# Dissipation dilution of a clamped stressed string

**Student:** A string is elastic and its material is lossy. I would expect its quality factor $Q$ to equal that of the material. Why should tension change it?

**Lecturer:** Because tension stores energy without the loss that bending carries. Let me fix the model first. The string has length $L$, thickness $h$, cross-section $A$ and second moment $I=\tfrac13A(h/2)^2$. Its static tensile stress is $s$, its density $\rho$ and its Young's modulus $E$. It moves by $u(x,t)$ along its thickness, and both ends are clamped: $u=u_x=0$. For time dependence $e^{i\omega t}$ the modulus is $E(1+i\varphi)$ with constant $\varphi\ll1$, and $Q_\text{int}=1/\varphi$. The claim is

$$\frac{Q}{Q_\text{int}}=\frac{1}{2b+(n^2\pi^2+4)\,b^2},\qquad b=\frac{h/2}{L\sqrt3}\,\sqrt{\frac Es}\ll1,$$

for mode $n$, a positive integer, with $n\pi b\ll1$. At fixed $n$ the denominator is correct through order $b^2$.

**Student:** But stretching strains the material too. Why is that part free of loss?

**Lecturer:** Write the strain at height $z$ above the mid-plane as

$$\varepsilon=\varepsilon_s+e(t)-z\,u_{xx},\qquad e(t)=\frac1L\int_0^L\tfrac12u_x^2\,dx .$$

The static part $\varepsilon_s$ belongs to $s$. If the vibration has amplitude $a$, the bending strain is of order $a$ and the elongation $e$ is of order $a^2$. Now take any strain $\varepsilon_0\cos\omega t$. Its stress is $E\varepsilon_0(\cos\omega t-\varphi\sin\omega t)$, so the work lost per volume and cycle is

$$\oint \text{stress}\;d\varepsilon=\pi\varphi E\varepsilon_0^2=2\pi\varphi\cdot\tfrac12E\varepsilon_0^2 .$$

Bending therefore loses energy of order $a^2$, and elongation loses energy of order $a^4$. The static stress does no net work over a cycle, since $\oint de=0$. Within the cycle, however, it stores $sALe=sA\int\tfrac12u_x^2dx$, which is of order $a^2$. For small $a$, tension contributes to the stored energy and drops out of the loss.

**Student:** So I need the fraction of energy that sits in bending.

**Lecturer:** Yes. With $W_b$ the peak bending energy and $W$ the total vibrational energy,

$$Q=2\pi\frac{W}{2\pi\varphi W_b}\quad\Longrightarrow\quad\frac{Q_\text{int}}{Q}=\frac{W_b}{W}.$$

## First derivation: energy in the mode shape

**Lecturer:** Use $\xi=x/L$, let primes mean $d/d\xi$, and set $\Omega=\omega L\sqrt{\rho/s}$. The lossless equation of motion, $\rho A\,u_{tt}+EI\,u_{xxxx}-sA\,u_{xx}=0$, becomes

$$b^2u''''-u''=\Omega^2u,\qquad b^2=\frac{EI}{sAL^2}.$$

**Student:** Since $b$ is small, I drop $b^2u''''$, take $u=\sin n\pi\xi$ and compute the bending energy from it.

**Lecturer:** That function has slope $n\pi$ at $\xi=0$, and the clamp demands slope zero. Dropping the highest derivative removes the freedom to meet that condition. Near the clamp put $\xi=b\eta$:

$$u_{\eta\eta\eta\eta}-u_{\eta\eta}=b^2\Omega^2u .$$

The right side is a correction of relative order $b^2$. Without it the solutions are $1,\ \eta,\ e^{-\eta},\ e^{\eta}$. Excluding the growing one and imposing $u=u'=0$ at $\xi=0$ gives

$$u=K\left(\xi-b+b\,e^{-\xi/b}\right),$$

where $K$ is the slope outside the layer.

**Student:** So the outer line, extended back, reaches zero at $\xi=b$ and not at the clamp.

**Lecturer:** And by symmetry at $\xi=1-b$ on the other side. The string between the layers is a sine on a shortened length:

$$u_\text{out}=\sin K(\xi-b),\qquad K(1-2b)=n\pi .$$

Adding the layer at the left clamp gives

$$u=\sin K(\xi-b)+Kb\,e^{-\xi/b},$$

and the mirrored layer is added at the right. The relative error in each layer is of order $b^2$.

**Student:** Then the energies. What units do you use?

**Lecturer:** Take out the squared amplitude and the common factor, which is half of $sA/L$. The peak bending and tension energies are

$$B=b^2\int_0^1u''^2d\xi,\qquad T=\int_0^1u'^2d\xi .$$

At peak displacement the string is at rest, so $W$ corresponds to $T+B$. The curvature near the left clamp is

$$u''=-K^2\sin K(\xi-b)+\frac Kb\,e^{-\xi/b}.$$

There are three contributions to $B$.

- Each layer gives $b^2\,(K/b)^2\int_0^\infty e^{-2\xi/b}d\xi=\tfrac12K^2b$, and the two together give $K^2b$.
- The sine gives $b^2K^4\left[\tfrac12+O(b)\right]$.
- The cross term contains $\int_0^\infty K(\xi-b)e^{-\xi/b}d\xi=0$ when the sine is replaced by its argument. What remains is beyond order $b^2$.

Hence

$$B=K^2b+\tfrac12K^4b^2+O(b^3).$$

**Student:** The layer is a fraction $b$ of the length. How can it beat the whole string?

**Lecturer:** Its curvature is $K/b$, so the squared curvature carries $1/b^2$. Multiplying by the layer length $b$ and the stiffness $b^2$ leaves one power of $b$. The sine has curvature of order one and keeps both powers.

**Student:** For the total energy I would just use $T=\tfrac12K^2$.

**Lecturer:** That fixes the linear term of the loss. For the quadratic term you need $T+B$ to relative order $b$, because it divides $K^2b$. The slope near the left clamp is $K\cos K(\xi-b)-Ke^{-\xi/b}$. Collect the parts of $T$:

- The squared cosine gives $\tfrac12K^2(1-2b)$ between $b$ and $1-b$, since $n$ half-waves fit there. The two end strips of length $b$ add $K^2\cdot2b$. The sum is $K^2(\tfrac12+b)$.
- The cross terms give $-2bK^2$ per clamp, hence $-4bK^2$.
- The squared exponentials give $\tfrac12K^2b$ per clamp, hence $K^2b$.

So

$$T=K^2\left(\tfrac12-2b\right)+O(b^2),\qquad T+B=K^2\left(\tfrac12-b\right)+O(b^2).$$

Now divide:

$$\frac{Q_\text{int}}{Q}=\frac{B}{T+B}=\frac{2b+K^2b^2}{1-2b}+O(b^3)=2b+4b^2+n^2\pi^2b^2+O(b^3).$$

In the last step $K^2b^2=n^2\pi^2b^2+O(b^3)$. This is the claim.

**Student:** I expected the quadratic term to be the distributed bending, $n^2\pi^2b^2$. Where does the 4 come from?

**Lecturer:** From the clamps again. Their share is $2b/(1-2b)=2b+4b^2+\dots$: the layers' bending energy is compared with a total energy reduced by the factor $1-2b$ at given $K$. For $n=1$ the ratio of the two quadratic parts is $4/\pi^2=$ 0.405, and both have the same power of $b$. A quadratic coefficient without the 4 would be incomplete.

## Second derivation: complex frequency

**Student:** You built the mode by gluing pieces together. Could the gluing have produced that 4?

**Lecturer:** Then let us avoid energies and glued shapes. Solve for the frequency as a function of $b$, and afterwards make the modulus complex. Inserting $u=e^{\kappa\xi}$ gives

$$b^2\kappa^4-\kappa^2-\Omega^2=0 .$$

The roots are $\kappa^2=p^2$ and $\kappa^2=-k^2$, with

$$p^2-k^2=\frac1{b^2},\qquad \Omega=b\,p\,k=k\sqrt{1+b^2k^2}.$$

The general solution with $u=u'=0$ at $\xi=0$ is

$$u=C_1(\cos k\xi-\cosh p\xi)+C_2\left(\frac{\sin k\xi}{k}-\frac{\sinh p\xi}{p}\right).$$

The same two conditions at $\xi=1$ have a nonzero solution if their determinant vanishes:

$$2-2\cos k\cosh p+\left(\frac pk-\frac kp\right)\sin k\sinh p=0 .$$

**Student:** That has no closed solution for $k$.

**Lecturer:** We need its expansion in $b$. Divide by $\cosh p$. Since $p>1/b$, both $1/\cosh p$ and $1-\tanh p$ are smaller than any power of $b$ as $b\to0$. Dropping them, and writing $r=k/p$, leaves

$$\tan k=\frac{2r}{1-r^2}=\tan(2\arctan r)\quad\Longrightarrow\quad k=n\pi+2\arctan r .$$

For $b\to0$ we have $r\to0$ and $k\to n\pi$, so $n$ is the mode number. Next,

$$r=\frac{kb}{\sqrt{1+k^2b^2}}=kb+O(b^3),\qquad \arctan r=kb+O(b^3).$$

Therefore $k(1-2b)=n\pi+O(b^3)$, and

$$\Omega=k\left(1+\tfrac12b^2k^2+\dots\right)=n\pi\left[1+2b+\left(4+\tfrac12n^2\pi^2\right)b^2+O(b^3)\right].$$

**Student:** This is a real frequency. Where is the damping?

**Lecturer:** Replace $E$ by $E(1+i\varphi)$ at fixed, real $s$. Then $b^2$ becomes $b^2(1+i\varphi)$. To first order in $\varphi$,

$$\Omega\to\Omega+i\varphi\,b^2\frac{d\Omega}{d(b^2)}=\Omega+\frac{i\varphi}{2}\,b\,\frac{d\Omega}{db}.$$

The amplitude decays as $e^{-\operatorname{Im}\omega\,t}$ and the energy as $e^{-2\operatorname{Im}\omega\,t}$, so $Q=\operatorname{Re}\omega/(2\operatorname{Im}\omega)$. Hence

$$\frac{Q_\text{int}}{Q}=\frac1\varphi\,\frac{2\operatorname{Im}\Omega}{\operatorname{Re}\Omega}=b\,\frac{d\ln\Omega}{db}.$$

**Student:** May I differentiate an expansion with an unspecified $O(b^3)$ in it?

**Lecturer:** Here, yes. The condition $k=n\pi+2\arctan r$ defines $k$ as an analytic function of $b$ near $b=0$, so its power series can be differentiated term by term. The exponentially small terms stay smaller than any power after differentiation. The logarithm is

$$\ln\frac{\Omega}{n\pi}=2b+\left(4+\tfrac12n^2\pi^2\right)b^2-\tfrac12(2b)^2+O(b^3)=2b+\left(2+\tfrac12n^2\pi^2\right)b^2+O(b^3),$$

and so

$$\frac{Q_\text{int}}{Q}=2b+(4+n^2\pi^2)\,b^2+O(b^3).$$

The 4 is there again, and no energy was computed.

## Numbers for a model string

**Student:** I want to see it tested where $b$ is not tiny.

**Lecturer:** Take $b=$ 0.01 and $n=1$. Solve the full determinant condition numerically and integrate $T$ and $B$ over the full mode shape. This gives $B/(T+B)=$ 0.021402. The formula gives 0.021387. Without the 4 it would give 0.020987.

**Student:** And a silicon carbide string 1 mm long?

**Lecturer:** I treat it as a model, with an assumed thickness of 100 nm, an assumed modulus of 400 GPa and an assumed stress of 1 GPa. The results belong to this model. They are $b=$ 5.77 × 10⁻⁴ and a clamp layer of length $bL=$ 577 nm, which is longer than the thickness. With an assumed $Q_\text{int}$ of 10000:

| $n$ | clamp part $2b+4b^2$ | distributed part $n^2\pi^2b^2$ | $Q/Q_\text{int}$ | $Q$ |
|---|---|---|---|---|
| 1 | 0.00116 | 3.29 × 10⁻⁶ | 863 | 8.63 × 10⁶ |
| 3 | 0.00116 | 2.96 × 10⁻⁵ | 843 | 8.43 × 10⁶ |
| 10 | 0.00116 | 3.29 × 10⁻⁴ | 673 | 6.73 × 10⁶ |

For $n=$ 10 I also differentiated the frequency condition numerically, with a relative step of 0.01 in $b$ to either side. It gives $Q/Q_\text{int}=$ 673.

**Student:** The clamp part dominates in every row. What if the ends were hinged?

**Lecturer:** With $u=u''=0$ at the ends, $\sin n\pi\xi$ solves the equation and there is no layer. Then $B=\tfrac12b^2n^4\pi^4$ and $T=\tfrac12n^2\pi^2$, so

$$\frac{Q_\text{int}}{Q}=\frac{n^2\pi^2b^2}{1+n^2\pi^2b^2}.$$

For the model string at $n=1$ this means $Q/Q_\text{int}=$ 3.04 × 10⁵. The linear term is the price of forcing the slope to zero.

**Student:** Then more stress helps a clamped string as its square root?

**Lecturer:** To leading order, yes: $Q/Q_\text{int}$ becomes $1/(2b)=(L/h)\sqrt3\,\sqrt{s/E}$. At fixed $Q_\text{int}$, $E$, $h$ and $L$, $Q$ is proportional to $\sqrt s$.

$Q/Q_\text{int}$ is plotted here against the stress $s$ for the model string, with $L=$ 1 mm, $h=$ 100 nm and $E=$ 400 GPa held fixed. At $n=1$ the clamped curve rises nearly as $\sqrt s$, while the hinged one lies far above it and rises more steeply. The clamped curve for $n=$ 10 falls furthest below that for $n=1$ at low stress, where the distributed bending matters most, and approaches it as $s$ grows.

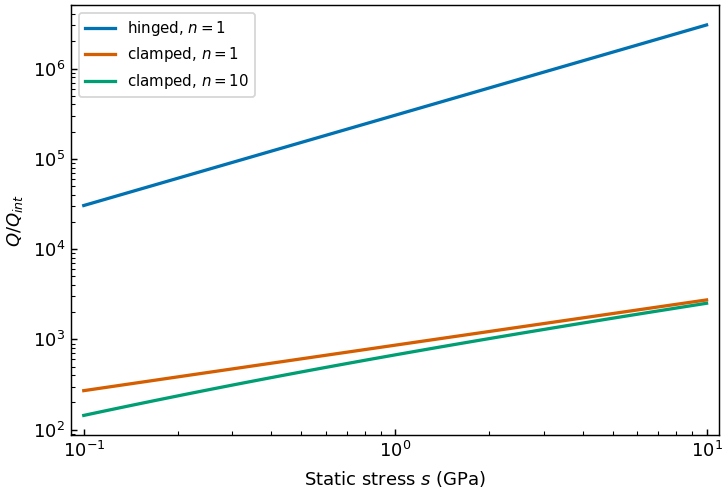

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** These:

- The string is uniform, plane sections stay plane and normal to the axis, and bending is governed by $E$ with uniaxial stress. Rotary inertia and shear are left out.
- The amplitude is small, so the loss of order $a^4$ from elongation is dropped.
- The clamps are rigid and lossless, and the material is the one source of loss.
- The static stress $s$ is real and fixed.
- $\varphi\ll1$, $b\ll1$ and $n\pi b\ll1$.

**Student:** And what does the energy route need of its own?

**Lecturer:** It assumes that the lossless mode shape may be used to compute the loss, which holds to first order in $\varphi$. It also assumes that the two clamp layers are separate and that each joins a sine whose phase changes little across the layer. The first needs $b\ll1$, the second $n\pi b\ll1$. The material enters through its loss over one cycle at the mode frequency.

**Student:** And the frequency route?

**Lecturer:** It needs no approximate shape and no rule for energy loss. It assumes instead that the real frequency condition can be continued to a complex modulus, with $E$ and $\varphi$ constant near the mode frequency. The modulus must be made complex at fixed real $s$, $L$ and $\rho$: if $s$ were given the factor $1+i\varphi$ too, $b$ and $\Omega$ would stay real, and $\omega=(\Omega/L)\sqrt{s/\rho}$ would give $Q=Q_\text{int}$ to first order in $\varphi$. The conditions on $b$ and $n\pi b$ enter when the exponentials are dropped and the arctangent is expanded.